# The D1 field shift of Ca⁺, read from its two levels

When a calcium nucleus swells from one isotope to another, the levels of Ca⁺ move. The lines below come from Dirac–Hartree–Fock calculations without electron correlation and show only this nuclear-size effect, measured from the Ca²⁺ energy. "Frozen" keeps the core orbitals of Ca²⁺; "relaxed" lets them adjust to the valence electron. Read each line at the right edge, where a reading error matters least for the slope.

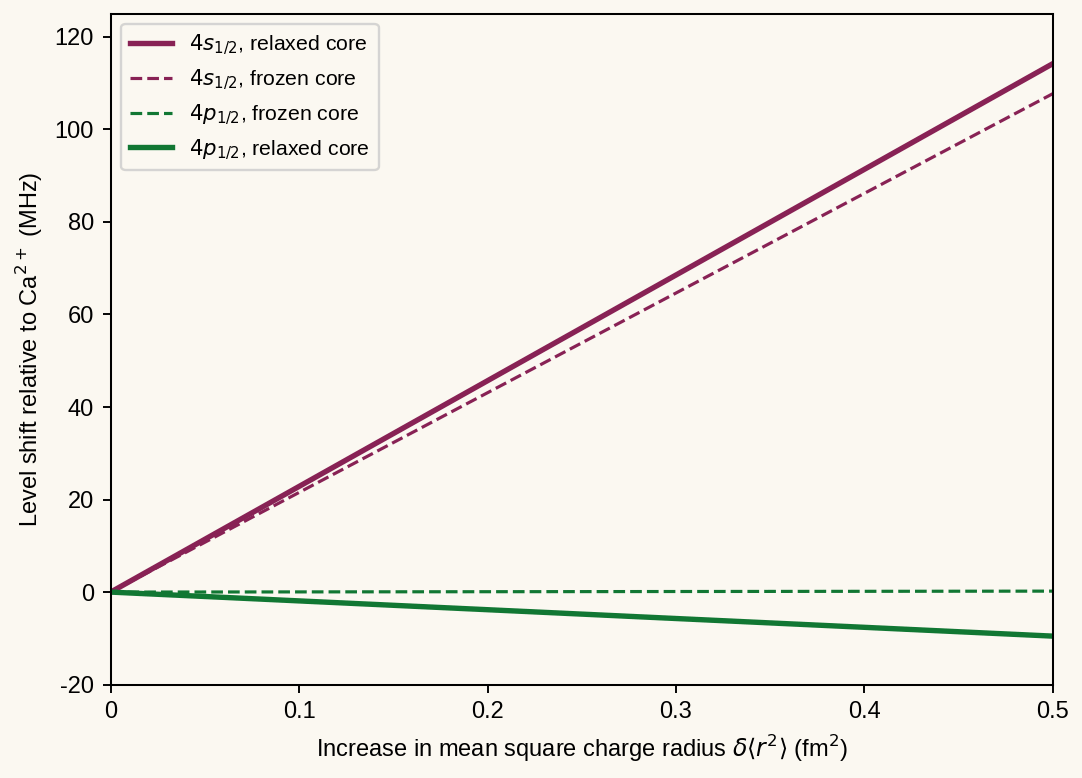

| Shift at $\delta\langle r^2\rangle=0.5$ fm² | Frozen core (MHz) | Relaxed core (MHz) |
|---|---:|---:|
| $4s_{1/2}$ | 108 ± 1 | 114 ± 1 |
| $4p_{1/2}$ | 0 ± 1 | $y$: read the solid green line |

The D1 line joins these two levels. Its field-shift factor $F$, the change in transition frequency per fm², isn't plotted, but the table gives it as upper level minus lower, divided by 0.5 fm². With the frozen core,

$$F\approx\frac{0-108}{0.5}=-216\ \text{MHz/fm}^2.$$

With the relaxed core, $F\approx(y-114)/0.5$. Your reading should bring this close to $-250$ MHz/fm².

Now split the change by rows. Relaxation raises $4s_{1/2}$ by about 6 MHz; compare that with the distance from the dashed green line down to your $y$. The larger part of the strengthening comes from the level whose own electron barely touches the nucleus.

The sign of $y$ says how. A level's slope is proportional to the electron density it adds at the nucleus, compared with Ca²⁺:

$$\text{slope}\approx 98.4\,\Delta\rho,$$

with the slope in MHz/fm² and $\Delta\rho$ in bohr⁻³. A valence electron can only add density, so a falling line means that the core has lost some. Divide $y/0.5$ by 98.4 and you have the net loss: about a fifth of an electron per cubic bohr, inferred from a spectral level shift.